# Friction and momentum recovery in a dividing manifold

A dividing manifold is a tube that is fed at one end, closed at the other, and gives off gas through outlets along its wall. Wall friction lowers the static pressure in the direction of flow, while the slowing of the stream, as gas is withdrawn, raises it. This page derives the pressure along such a tube and the length at which the two effects cancel.

## Notation and premises

The tube is straight and circular, with inner diameter $D$, radius $a=D/2$, cross-section $A=\pi D^2/4$ and length $L$. The coordinate $x$ runs from the inlet at $x=0$ to the closed end at $x=L$, and $r$ is the distance from the axis. The axial velocity is $u(r,x)$, its mean over the cross-section is $v(x)$, and the static pressure is $p(x)$. The inlet values are $v_0=v(0)$ and $p_0=p(0)$. The inlet Reynolds number is based on the diameter and the mean velocity:

$$Re_0=\frac{\rho v_0 D}{\mu}.$$

The model consists of five premises, which also set the range of validity of the results.

1. **Flow.** The flow is steady, laminar and isothermal. The gas is Newtonian, with constant density $\rho$ and viscosity $\mu$. Body forces are left out.
2. **Slender tube.** The pressure is taken as uniform over each cross-section.
3. **Uniform withdrawal.** The outlets are treated as a continuous sink that removes a constant volume $q$ per unit time and unit tube length.
4. **Profile closure.** At every $x$, including the inlet, the axial velocity has the fully developed laminar shape for the local mean velocity. The wall stress is that of this profile and acts on the whole perimeter.
5. **Momentum of the withdrawn gas.** Gas entering an outlet carries a mean axial velocity $\gamma v(x)$. The constant $\gamma$ is a parameter of the model, with $0\le\gamma\le2$. The value $\gamma=0$ describes gas that leaves at right angles to the axis.

## Step 1: mass balance

Take as control volume the gas in a slice between $x$ and $x+dx$. At constant density, the volume flow entering the slice equals the flow continuing downstream plus the flow withdrawn:

$$Av(x)=Av(x+dx)+q\,dx \quad\Longrightarrow\quad A\frac{dv}{dx}=-q. \tag{1}$$

Since $q$ is constant, $v$ is linear in $x$. The closed end requires $v(L)=0$, which fixes $q=Av_0/L$. With $\xi=x/L$,

$$v=v_0(1-\xi). \tag{2}$$

The local Reynolds number $\rho vD/\mu$ therefore falls linearly from $Re_0$ at the inlet to zero at the closed end.

## Step 2: wall stress and momentum flux

In fully developed laminar flow the viscous force per unit volume, $(\mu/r)\,\partial_r(r\,\partial_r u)$, balances a pressure gradient that is independent of $r$. The solution that is regular on the axis and vanishes at the wall is proportional to $1-r^2/a^2$. This function has a cross-sectional mean of $1/2$, so premise 4 gives

$$u=2v\left(1-\frac{r^2}{a^2}\right). \tag{3}$$

The stress with which the wall retards the gas follows from the slope at $r=a$:

$$\tau_w=-\mu\left.\frac{\partial u}{\partial r}\right|_{r=a}=\frac{4\mu v}{a}=\frac{8\mu v}{D}. \tag{4}$$

The axial momentum carried through a cross-section per unit time is the integral of $\rho u^2$ over the section. We write it as $\beta\rho Av^2$, which defines the momentum coefficient $\beta$. With the substitution $w=r^2/a^2$, for which $2\pi r\,dr=A\,dw$,

$$\beta=\frac{1}{Av^2}\int_0^a u^2\,2\pi r\,dr=4\int_0^1(1-w)^2\,dw=\frac43. \tag{5}$$

## Step 3: momentum balance

In steady flow, the net rate at which axial momentum leaves the slice equals the axial force on it. Per unit length there are four contributions:

- The net outflow of momentum through the two faces is $d(\beta\rho Av^2)/dx$.
- The outflow through the outlets is the mass rate $\rho q$ times the axial velocity $\gamma v$.
- The net pressure force on the faces is $-A\,dp/dx$.
- The wall force is $-\pi D\tau_w$.

The viscous normal stress $2\mu\,\partial u/\partial x$ is independent of $x$ by (2) and (3), so its forces on the two faces cancel. The balance reads

$$\frac{d}{dx}\left(\beta\rho Av^2\right)+\gamma\rho qv=-A\frac{dp}{dx}-\pi D\tau_w. \tag{6}$$

Replace $q$ by $-A\,dv/dx$ from (1), insert (4), and divide by $A$, using $\pi D/A=4/D$:

$$\frac{dp}{dx}=-(2\beta-\gamma)\,\rho v\frac{dv}{dx}-\frac{32\mu v}{D^2}.$$

Because $v\,dv/dx=\tfrac12\,d(v^2)/dx$, this becomes

$$\frac{dp}{dx}=-k_r\,\rho\,\frac{d(v^2)}{dx}-\frac{32\mu v}{D^2},\qquad k_r=\beta-\frac{\gamma}{2}. \tag{7}$$

Equation (7) defines the **recovery coefficient** $k_r$. By (5) and premise 5 it lies between $1/3$ and $4/3$ and is therefore positive. Since $v^2$ decreases along the tube, the first term raises the pressure, while the second term lowers it.

In our convention $k_r$ multiplies $\rho v^2$ with no factor of one half. A recovery equal to the Bernoulli value $\tfrac12\rho v_0^2$ thus corresponds to $k_r=1/2$.

## Step 4: pressure along the tube

Integrate (7) from the inlet to $x$ with the velocity (2). The recovery term gives

$$k_r\rho\left(v_0^2-v^2\right)=k_r\rho v_0^2\left[1-(1-\xi)^2\right]=k_r\rho v_0^2\,(2\xi-\xi^2).$$

The friction term gives a loss of

$$\frac{32\mu v_0L}{D^2}\int_0^{\xi}(1-\xi')\,d\xi'=\frac{16\mu v_0L}{D^2}\,(2\xi-\xi^2).$$

At the closed end $2\xi-\xi^2=1$, so the total recovery and the total friction loss are

$$\Delta p_r=k_r\rho v_0^2,\qquad \Delta p_f=\frac{16\mu v_0L}{D^2}=\frac{16}{Re_0}\frac{L}{D}\,\rho v_0^2. \tag{8}$$

The coefficient in $\Delta p_f$ is 16, half of the 32 in (7), because the velocity averaged over the length is $v_0/2$. Subtracting the loss from the recovery gives the pressure profile:

$$p(x)-p_0=\rho v_0^2\left(k_r-\frac{16}{Re_0}\frac{L}{D}\right)(2\xi-\xi^2). \tag{9}$$

## Step 5: the balance condition

Define the end-to-end difference as $\Delta p=p(L)-p_0=\Delta p_r-\Delta p_f$. It vanishes when the first bracket in (9) is zero, that is, at the length $L_*$ given by

$$\boxed{\;\frac{L_*}{D}=\frac{k_r\,Re_0}{16}\;} \tag{10}$$

In terms of this length, $\Delta p=k_r\rho v_0^2\,(1-L/L_*)$. The function $2\xi-\xi^2$ rises monotonically from 0 to 1 along the tube, so there are three cases.

- For $L<L_*$, recovery exceeds friction and the pressure rises toward the closed end.
- For $L>L_*$, friction exceeds recovery and the pressure falls toward the closed end.
- For $L=L_*$, the pressure equals $p_0$ at every point of the tube.

Equal end pressures thus imply a flat profile. The reason is that $dv/dx=-v_0/L$ is constant, which makes both terms of (7) proportional to the local velocity:

$$\frac{dp}{dx}=v(x)\left(\frac{2k_r\rho v_0}{L}-\frac{32\mu}{D^2}\right).$$

In all three cases, the difference between the highest and the lowest pressure in the tube is $|\Delta p|$.

## Consequences for a distributor

**Diameter.** The inlet mass flow is $\dot m=\rho Av_0$, so $Re_0=4\dot m/(\pi D\mu)$. Substitution in (10) and (8) gives

$$L_*=\frac{k_r\dot m}{4\pi\mu},\qquad \Delta p=\frac{16\,\dot m}{\pi^2\rho D^4}\left(k_r\dot m-4\pi\mu L\right). \tag{11}$$

At fixed mass flow, viscosity and $k_r$, the balance length is independent of diameter and density. Widening the tube leaves the sign of an imbalance unchanged and reduces its size as $D^{-4}$.

**Flow rate.** A given tube is balanced at the inlet velocity $v_*=16\mu L/(k_r\rho D^2)$. Recovery is quadratic in the flow and friction is linear, so at $v_0=s\,v_*$

$$\Delta p=k_r\rho v_*^2\,s(s-1). \tag{12}$$

Below the balance flow the closed end has the lower pressure, and the deficit is greatest at $s=1/2$, where it equals $k_r\rho v_*^2/4$.

**Outlets.** Suppose that the outlets discharge into a chamber at uniform pressure $p_e$ according to the linear law $q=G(x)\,[p(x)-p_e]$, where $G$ is a conductance per unit length and $p>p_e$ throughout. Write $\Delta p_w=p_0-p_e$ for the drop across the outlets at the inlet end. The uniform withdrawal of premise 3 then requires

$$\frac{G(L)}{G(0)}=\frac{\Delta p_w}{\Delta p_w+\Delta p}. \tag{13}$$

Away from balance the outlets have to be graded along the tube. At balance $p(x)$ is constant and so is $G$: identical outlets are consistent with uniform withdrawal.

## Numerical illustration: an atmospheric nitrogen distributor

Take nitrogen as an ideal gas of molecular mass $m$ = 28 amu, at $T$ = 300 K and $p_0$ = 101325 Pa. It enters a tube of diameter 10 mm at $Re_0$ = 1000. We assume a viscosity of 1.8 × 10⁻⁵ Pa s. We also assume $\gamma$ = 1, so that the withdrawn gas carries the local mean axial velocity, and an outlet drop $\Delta p_w$ of 20 Pa. The results below belong to the model with these assumed parameters.

The density is $\rho=p_0m/(k_BT)$ = 1.14 kg/m³, with $k_B$ the Boltzmann constant. The inlet velocity is $v_0=Re_0\,\mu/(\rho D)$ = 1.58 m/s, and the mass flow is 0.141 g/s. Equation (7) gives $k_r$ = 0.833, and (10) then gives

$L_*/D$ = 52.1, or $L_*$ = 0.521 m.

The table applies (8) and (13) to three lengths at this same inlet flow.

| Tube | $L$ (m) | $\Delta p_r$ (Pa) | $\Delta p_f$ (Pa) | $\Delta p$ (Pa) | $G(L)/G(0)$ |
|---|---|---|---|---|---|
| $L_*/2$ | 0.260 | 2.37 | 1.19 | 1.19 | 0.944 |
| $L_*$ | 0.521 | 2.37 | 2.37 | 0 | 1 |
| $2L_*$ | 1.04 | 2.37 | 4.75 | −2.37 | 1.13 |

The largest pressure difference in the table belongs to the longest tube. By the ideal gas law at fixed temperature, it corresponds to a relative density change of 2.3 × 10⁻⁵ along the tube, against the constant density of premise 1.

For uniform withdrawal, the short tube needs a lower outlet conductance at its closed end than at its inlet, and the long tube needs a higher one. In the tube of length 0.521 m, a recovery of 2.37 Pa cancels an equal friction loss, and identical outlets deliver the same flow at every position.

The drop across the outlets, $p(x)-p_e$, is plotted from (9) along the three tubes, all with $Re_0$ = 1000, $D$ = 10 mm, $\gamma$ = 1 and $\Delta p_w$ = 20 Pa. It rises by 1.19 Pa in the short tube, stays constant at $L=L_*$, and falls by 2.37 Pa in the long tube. The two unbalanced profiles are steepest at the inlet and level off at the closed end, because the pressure gradient is proportional to the local velocity.

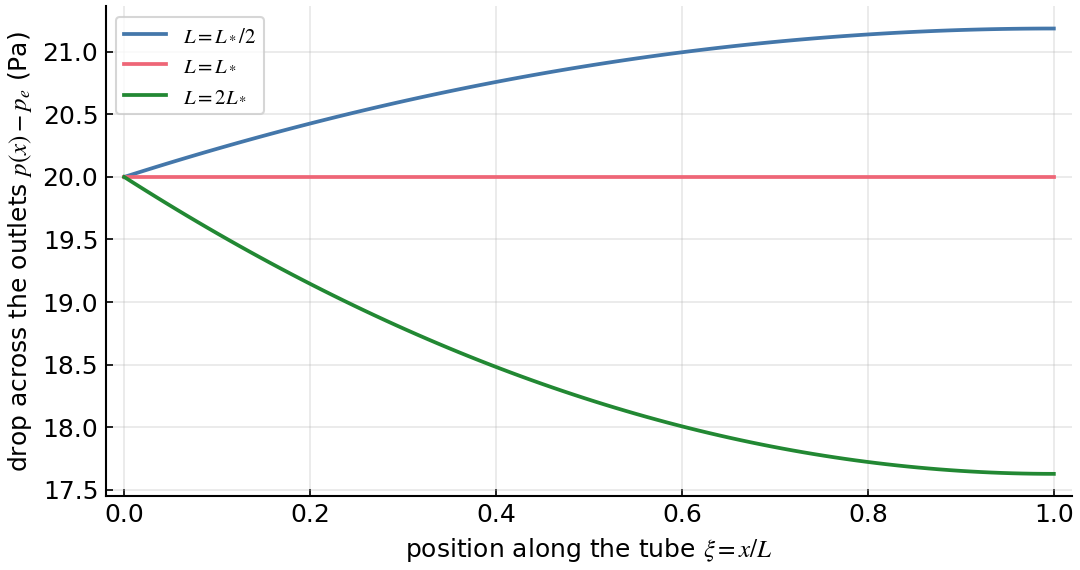

